\section*{Orbit space and strata of a quadrupolar order tensor}

\subsection*{Problem}

A model point defect occupies a site of symmetry $T_d$ in a cubic semiconductor. Its order parameter is a dimensionless, real, traceless tensor $Q=\mathrm{diag}(q_1,q_2,q_3)$, taken to be diagonal in the cube axes. Find the orbit space and its strata in terms of the $P$-matrix (a) by invariant theory and (b) from the characteristic polynomial of $Q$. (c) Apply the result to a uniaxial tensor, a biaxial tensor and a pair of values outside the orbit space. (d) State what each route assumes.

\subsection*{Conventions and result}

Introduce coordinates $x=\rho\cos\phi$, $y=\rho\sin\phi$ by
\begin{equation}
q_1=-\frac{x}{\sqrt6}+\frac{y}{\sqrt2},\qquad
q_2=-\frac{x}{\sqrt6}-\frac{y}{\sqrt2},\qquad
q_3=\frac{2x}{\sqrt6}.
\label{eq:coords}
\end{equation}
They are orthonormal: $\mathrm{tr}(dQ^2)=dx^2+dy^2$. The operations of $T_d$ permute the cube axes up to signs, so they permute the $q_k$. All six permutations occur, and the subgroup $D_2$ acts trivially. The exchange of $q_1$ and $q_2$ is the mirror $y\to-y$, and the cyclic permutations are rotations by $\pm2\pi/3$. The image of $T_d$ on the plane is therefore $C_{3v}$. Two invariants are
\begin{equation}
I_1=\mathrm{tr}\,Q^2=x^2+y^2=\rho^2,\qquad
I_2=\sqrt6\,\mathrm{tr}\,Q^3=x^3-3xy^2=\rho^3\cos3\phi .
\label{eq:inv}
\end{equation}

The orbit of a point is the set of its images under the group, and its isotropy group is the subgroup that fixes it. A stratum consists of all orbits with conjugate isotropy groups. Basic invariants $I_a$ are real polynomials that generate all invariant polynomials. The orbit space is represented by the set of values that the $I_a$ take at real points. The $P$-matrix is
\begin{equation}
P_{ab}=\nabla I_a\cdot\nabla I_b ,
\label{eq:Pdef}
\end{equation}
and $P\succeq0$ means that it is positive semidefinite.

Both routes lead to
\begin{equation}
P=\begin{pmatrix}4I_1&6I_2\\6I_2&9I_1^2\end{pmatrix},\qquad
\text{orbit space}=\{P\succeq0\}=\{I_1^3\ge I_2^2\},
\label{eq:result}
\end{equation}
with the following strata.
\begin{center}
\begin{tabular}{llccc}
Stratum & Condition & $\mathrm{rank}\,P$ & Isotropy in $C_{3v}$ & Isotropy in $T_d$\\
\hline
isotropic & $I_1=I_2=0$ & 0 & $C_{3v}$ & $T_d$\\
uniaxial & $I_1^3=I_2^2>0$ & 1 & $C_s$ & $D_{2d}$\\
biaxial & $I_1^3>I_2^2$ & 2 & $C_1$ & $D_2$
\end{tabular}
\end{center}

\subsection*{(a) First route: gradients of invariants}

Let $G$ be a finite group of real orthogonal $n\times n$ matrices, with basic invariants $I=(I_1,\dots,I_m)$. Let $Z\subset\mathbb R^m$ be the set of points that satisfy all polynomial relations among the $I_a$; for algebraically independent invariants $Z=\mathbb R^m$. Extend the action to $\mathbb C^n$, keeping the dot product bilinear, without complex conjugation. Differentiating $f(gz)=f(z)$ and using orthogonality gives, for any invariant $f$,
\begin{equation}
\nabla f(gz)=g\,\nabla f(z).
\label{eq:cov}
\end{equation}
Hence each $P_{ab}$ is invariant and can be written as a polynomial in the $I_a$.

\paragraph{Step 1: invariants separate orbits.}
By Hermite interpolation, the values and gradients of a polynomial can be prescribed at finitely many distinct points of $\mathbb C^n$. Given two different orbits, choose a polynomial $h$ equal to 1 on the first and 0 on the second. Its average
\begin{equation}
f(z)=\frac1{|G|}\sum_{g\in G}h(gz)
\label{eq:avg}
\end{equation}
is invariant and takes the same values there. Since $f$ is a polynomial in the $I_a$, with complex coefficients allowed, some $I_a$ differs between the two orbits.

\paragraph{Step 2: the gradients span the fixed space.}
Let $G_z$ be the isotropy group of $z$, and $F_z\subset\mathbb C^n$ the space of vectors fixed by $G_z$. By \eqref{eq:cov}, each $\nabla I_a(z)$ lies in $F_z$. Conversely, take $v\in F_z$ and choose $h$ with $\nabla h(gz)=gv$ for all $g$. This prescription is consistent, because $gz=g'z$ implies $gv=g'v$. The average \eqref{eq:avg} then has
\begin{equation}
\nabla f(z)=\frac1{|G|}\sum_{g\in G}g^{T}gv=v .
\end{equation}
By the chain rule, $\nabla f(z)$ is a linear combination of the $\nabla I_a(z)$. These gradients therefore span $F_z$.

\paragraph{Step 3: positivity and rank at real points.}
For a real point $r$ and real coefficients $c_a$,
\begin{equation}
c^{T}Pc=\Bigl|\sum_a c_a\nabla I_a(r)\Bigr|^2\ge0 .
\end{equation}
The orbit space thus lies in $Z\cap\{P\succeq0\}$. The rank of a real Gram matrix is the dimension of the span of its vectors, so Step 2 gives
\begin{equation}
\mathrm{rank}\,P=\dim F_r .
\label{eq:rank}
\end{equation}
As $G$ is finite, points close enough to $r$ have isotropy groups contained in $G_r$. Those with a conjugate group have $G_r$ itself, and they fill a neighbourhood of $r$ among the real vectors of $F_r$. Orbits are finite sets, so $\mathrm{rank}\,P$ is the dimension of the stratum of $r$.

\paragraph{Step 4: positivity is sufficient.}
Take $p\in Z$ with $P(p)\succeq0$. Each coordinate $z_j$ is a root of the monic polynomial $\prod_g[\lambda-(gz)_j]$, whose coefficients are invariants. The polynomial ring is thus integral over the ring of invariants, and the lying-over theorem with Hilbert's Nullstellensatz gives a complex point $z=\xi+i\eta$, with $\xi$ and $\eta$ real, such that $I(z)=p$.

The $I_a$ have real coefficients, so $I(\bar z)=p$ as well. By Step 1, $\bar z=gz$ for some $g\in G$, whence $g\eta=-\eta$. Each element of $G_z$ is real and therefore fixes $\eta$. By Step 2 there are complex numbers $c_a$ with
\begin{equation}
i\eta=\sum_a c_a\nabla I_a(z).
\label{eq:eta}
\end{equation}
Complex conjugation and \eqref{eq:cov} give $-i\eta=g\sum_a\bar c_a\nabla I_a(z)$. Applying $g^{-1}$ shows that the $\bar c_a$ also satisfy \eqref{eq:eta}, so the $c_a$ may be replaced by their real parts. For this real vector $c$,
\begin{equation}
c^{T}P(p)\,c=(i\eta)\cdot(i\eta)=-|\eta|^2 .
\label{eq:neg}
\end{equation}
Positivity forces $\eta=0$, so $p$ comes from a real point. We have proved
\begin{equation}
\text{orbit space}=Z\cap\{P\succeq0\}.
\label{eq:general}
\end{equation}

\paragraph{Step 5: basic invariants of $C_{3v}$.}
Put $w=x+iy$. Invariance under the rotations admits the monomials $w^k\bar w^l$ with $k-l$ divisible by 3, and the mirror exchanges $w$ and $\bar w$. Every invariant is therefore a combination of terms $I_1^lR_j$, where $R_j=\mathrm{Re}\,w^{3j}$. The recurrence
\begin{equation}
R_{j+1}=2I_2R_j-I_1^3R_{j-1},\qquad R_0=1,\quad R_1=I_2,
\end{equation}
shows that $I_1$ and $I_2$ are basic invariants. Their gradients are
\begin{equation}
\nabla I_1=(2x,\,2y),\qquad \nabla I_2=(3x^2-3y^2,\,-6xy).
\end{equation}
The Jacobian $-6y(3x^2-y^2)$ does not vanish identically, so the two invariants are algebraically independent and $Z=\mathbb R^2$.

\paragraph{Step 6: the cusp and its strata.}
The scalar products are
\begin{equation}
\begin{aligned}
P_{11}&=4(x^2+y^2)=4I_1,\\
P_{12}&=6x(x^2-y^2)-12xy^2=6I_2,\\
P_{22}&=9(x^2-y^2)^2+36x^2y^2=9I_1^2,
\end{aligned}
\end{equation}
and so
\begin{equation}
\det P=36\,(I_1^3-I_2^2).
\end{equation}
A real symmetric $2\times2$ matrix is positive semidefinite when its diagonal entries and determinant are non-negative, and conversely. Here $I_1^3\ge I_2^2$ already implies $I_1\ge0$, so \eqref{eq:general} becomes \eqref{eq:result}.

The origin has isotropy $C_{3v}$ and a fixed space of dimension 0. Any other point on one of the three conjugate mirror lines has isotropy $C_s$ and a fixed line; there two $q_k$ coincide. All remaining points have trivial isotropy and a fixed plane. By \eqref{eq:rank} the ranks are 0, 1 and 2, which occur at the tip of the cusp, on its two branches and in its interior. The preimages of the three isotropy groups in $T_d$ are $T_d$, $D_{2d}$ and $D_2$, which completes the table.

\subsection*{(b) Second route: reality of the eigenvalues}

\paragraph{Step 1: the characteristic polynomial.}
With $\mathrm{tr}\,Q=0$, Newton's identities and \eqref{eq:inv} give
\begin{equation}
\det(\lambda\mathbf 1-Q)=\lambda^3-\frac{I_1}{2}\lambda-\frac{I_2}{3\sqrt6}.
\label{eq:cubic}
\end{equation}
For any real pair $(I_1,I_2)$ this cubic has three complex roots $q_k$ with zero sum. If they are real, they define a tensor $Q$ up to a permutation, that is, one orbit. The pair thus belongs to the orbit space if and only if all three roots are real.

\paragraph{Step 2: a quadratic form that tests the roots.}
Whether or not the roots are real, their power sums $s_j=\sum_kq_k^j$ are
\begin{equation}
s_0=3,\quad s_1=0,\quad s_2=I_1,\quad s_3=\frac{I_2}{\sqrt6},\quad s_4=\frac{I_1^2}{2}.
\end{equation}
The last follows on multiplying \eqref{eq:cubic} by $\lambda$ and summing over the roots. For a real polynomial $f(\lambda)=b_0+b_1\lambda+b_2\lambda^2$,
\begin{equation}
\sum_kf(q_k)^2=b^{T}Hb,\qquad
H=\begin{pmatrix}3&0&I_1\\0&I_1&I_2/\sqrt6\\I_1&I_2/\sqrt6&I_1^2/2\end{pmatrix}.
\label{eq:hankel}
\end{equation}
Equivalently, $H=V^{T}V$ with the Vandermonde matrix $V_{kj}=q_k^j$, $j=0,1,2$.

If the roots are real, the sum of squares is non-negative, so $H\succeq0$. The rank of $H$ then equals that of $V$, which is the number $N$ of distinct roots.

Otherwise there are three distinct roots: a non-real pair $q,\bar q$ and a real root $q'$. Lagrange interpolation gives a unique $f$ of degree at most 2 with $f(q)=i$, $f(\bar q)=-i$ and $f(q')=0$. The polynomial with conjugated coefficients takes the same values, so $f$ is real, and
\begin{equation}
b^{T}Hb=i^2+(-i)^2+0=-2 .
\end{equation}
Hence the roots are real if and only if $H\succeq0$.

\paragraph{Step 3: reduction of $H$ to $P$.}
Set $b_1=2c_1$ and $b_2=3\sqrt6\,c_2$, and complete the square in $b_0$:
\begin{equation}
b^{T}Hb=3\bigl(b_0+\sqrt6\,I_1c_2\bigr)^2+4I_1c_1^2+12I_2c_1c_2+9I_1^2c_2^2 .
\label{eq:square}
\end{equation}
To identify the last three terms, differentiate $\sum_kq_k^2$ and $\sqrt6\sum_kq_k^3$ with respect to real $q_k$ and project onto the plane $\sum_kq_k=0$, where \eqref{eq:coords} gives orthonormal coordinates:
\begin{equation}
(\nabla I_1)_k=2q_k,\qquad(\nabla I_2)_k=3\sqrt6\,\Bigl(q_k^2-\frac{I_1}{3}\Bigr).
\label{eq:proj}
\end{equation}
For $b_0=-\sqrt6\,I_1c_2$ the square in \eqref{eq:square} vanishes, and $f(q_k)$ is the $k$th component of $c_1\nabla I_1+c_2\nabla I_2$. By \eqref{eq:Pdef} and \eqref{eq:hankel}, the last three terms are therefore $c^{T}Pc$, with $P$ as in \eqref{eq:result}.

The change of variables is invertible, so $H$ is congruent to the block matrix $\mathrm{diag}(3,P)$. By Sylvester's law of inertia, $H\succeq0$ is equivalent to $P\succeq0$, and on the orbit space
\begin{equation}
\mathrm{rank}\,P=\mathrm{rank}\,H-1=N-1 .
\label{eq:count}
\end{equation}

\paragraph{Step 4: the cusp and its strata.}
Taking determinants gives $\det H=3\det P/(6\sqrt6)^2$. With $\det H=(\det V)^2$ this yields
\begin{equation}
\det P=36\,(I_1^3-I_2^2)=72\prod_{j<k}(q_j-q_k)^2 .
\label{eq:disc}
\end{equation}
For real roots the product is non-negative. For a non-real pair it equals $(q-\bar q)^2|q-q'|^4<0$. The orbit space is thus $I_1^3\ge I_2^2$.

For $N=3$ the tensor is biaxial, no permutation except the identity fixes it, and its site group is $D_2$. For $N=2$ it is uniaxial, of the form $\mathrm{diag}(-u,-u,2u)$ with $u\ne0$ up to a permutation. One exchange fixes it, its site group is $D_{2d}$, and
\begin{equation}
I_1=6u^2,\qquad I_2=6\sqrt6\,u^3 .
\label{eq:uni}
\end{equation}
The two signs of $u$ give the two branches of the cusp, which form one stratum with two connected components. For $N=1$ the zero trace forces $Q=0$, with site group $T_d$. Equation \eqref{eq:count} supplies the ranks in the table.

\subsection*{(c) Three examples}

\paragraph{Uniaxial tensor.}
For $u=0.4$, equation \eqref{eq:uni} gives $I_1=0.960$ and $I_2=0.941$. The eigenvalues of $P$ are 0 and 12.1, so its rank is 1.

\paragraph{Biaxial tensor.}
For $Q=\mathrm{diag}(-0.9,\,0.3,\,0.6)$ one finds $I_1=1.26$ and $I_2=-1.19$. The eigenvalues of $P$ are 1.16 and 18.2, so its rank is 2. Its determinant is 21.0, and the product of differences in \eqref{eq:disc} also gives 21.0.

\paragraph{A pair outside the orbit space.}
For $I_1=1$ and $I_2=2$, the matrix $P$ has the negative eigenvalue −5.76. The complex point of the first route is $z=(\cosh\tau,\,i\sinh\tau)$, with $\cosh3\tau=I_2$, so $\tau=0.439$. Equation \eqref{eq:eta} is solved by
\begin{equation}
c_1=\frac{2\cosh^2\tau-1}{2(4\cosh^2\tau-1)},\qquad
c_2=-\frac{\cosh\tau}{3(4\cosh^2\tau-1)},
\end{equation}
and $c^{T}Pc=-\sinh^2\tau=-0.205$, as \eqref{eq:neg} requires. In the second route, the cubic \eqref{eq:cubic} has the roots $0.896$ and $-0.448\pm0.320\,i$. No real tensor has these invariants.

Compared with the boundary $I_2=\pm I_1^{3/2}$ of the orbit space in the $(I_1,I_2)$ plane, the three examples lie on it, inside it and outside it. The uniaxial tensor with $u=0.4$ sits on the upper branch, the biaxial tensor between the branches, where $\det P>0$, and the pair $(1,2)$ above the upper branch, where $\det P<0$. The two branches meet in a cusp at the origin, which is the isotropic stratum.

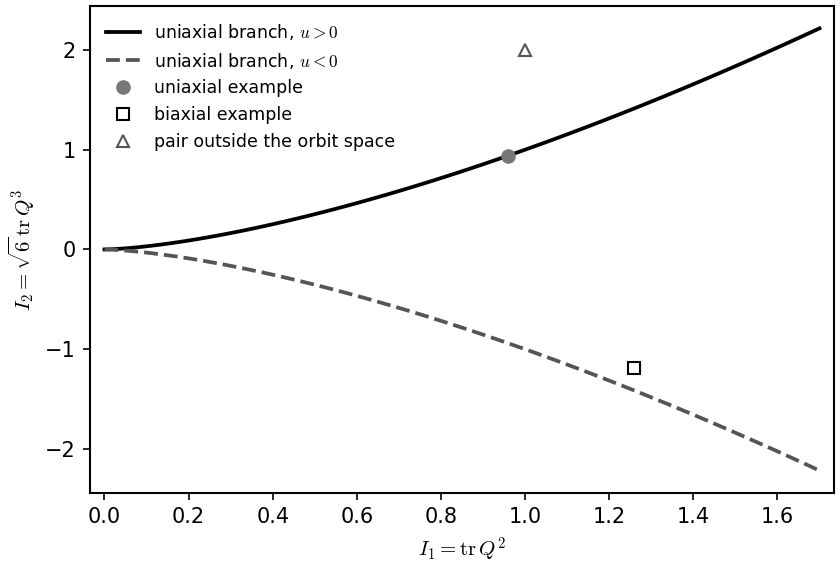

\subsection*{(d) What each route assumes}

\paragraph{First route.}
The group is finite and acts by real orthogonal matrices, the gradients are taken in the metric that it preserves, and the $I_a$ generate all invariant polynomials. Finiteness enters the interpolation, the averaging and the integrality argument. The order parameter need not be a tensor.

Positivity alone defines the orbit space when the $I_a$ are algebraically independent; in general the set $Z$ must be kept. For the image $C_3$, a third basic invariant $I_3=\rho^3\sin3\phi$ appears, with the relation $I_2^2+I_3^2=I_1^3$, and one may write
\begin{equation}
P=\begin{pmatrix}4I_1&6I_2&6I_3\\6I_2&9I_1^2&0\\6I_3&0&9I_1^2\end{pmatrix}.
\end{equation}
At $(I_1,I_2,I_3)=(1,0,0)$ this matrix is positive definite, yet the relation fails and no orbit exists.

The rank gives the dimension of a stratum. It identifies the stratum when different strata have different dimensions, as for $C_{3v}$. For the image $C_{4v}$, the axial and diagonal mirrors are not conjugate, and \eqref{eq:rank} assigns rank 1 to two different strata.

\paragraph{Second route.}
The order parameter is a real, symmetric, traceless $3\times3$ tensor with metric $\mathrm{tr}(dQ^2)$, and two tensors lie on one orbit precisely when they have the same eigenvalues. Neither the finiteness of the group nor the completeness of $I_1,I_2$ as generators is used.

By the spectral theorem, these premises also hold for a five-component traceless symmetric tensor under $SO(3)$. Its gradients $2Q$ and $3\sqrt6\,(Q^2-\frac13I_1\mathbf 1)$ reduce to \eqref{eq:proj} in the principal axes. The matrix $P$, the cusp and the ranks are therefore unchanged, with isotropy groups $SO(3)$, $D_\infty$ and $D_2$ for the isotropic, uniaxial and biaxial strata.

At the $T_d$ site, both derivations of \eqref{eq:result} assume that $Q$ is diagonal in the cube axes. If all five components are admitted, \eqref{eq:rank} gives rank 5 at a point of trivial isotropy, so at least five basic invariants are needed.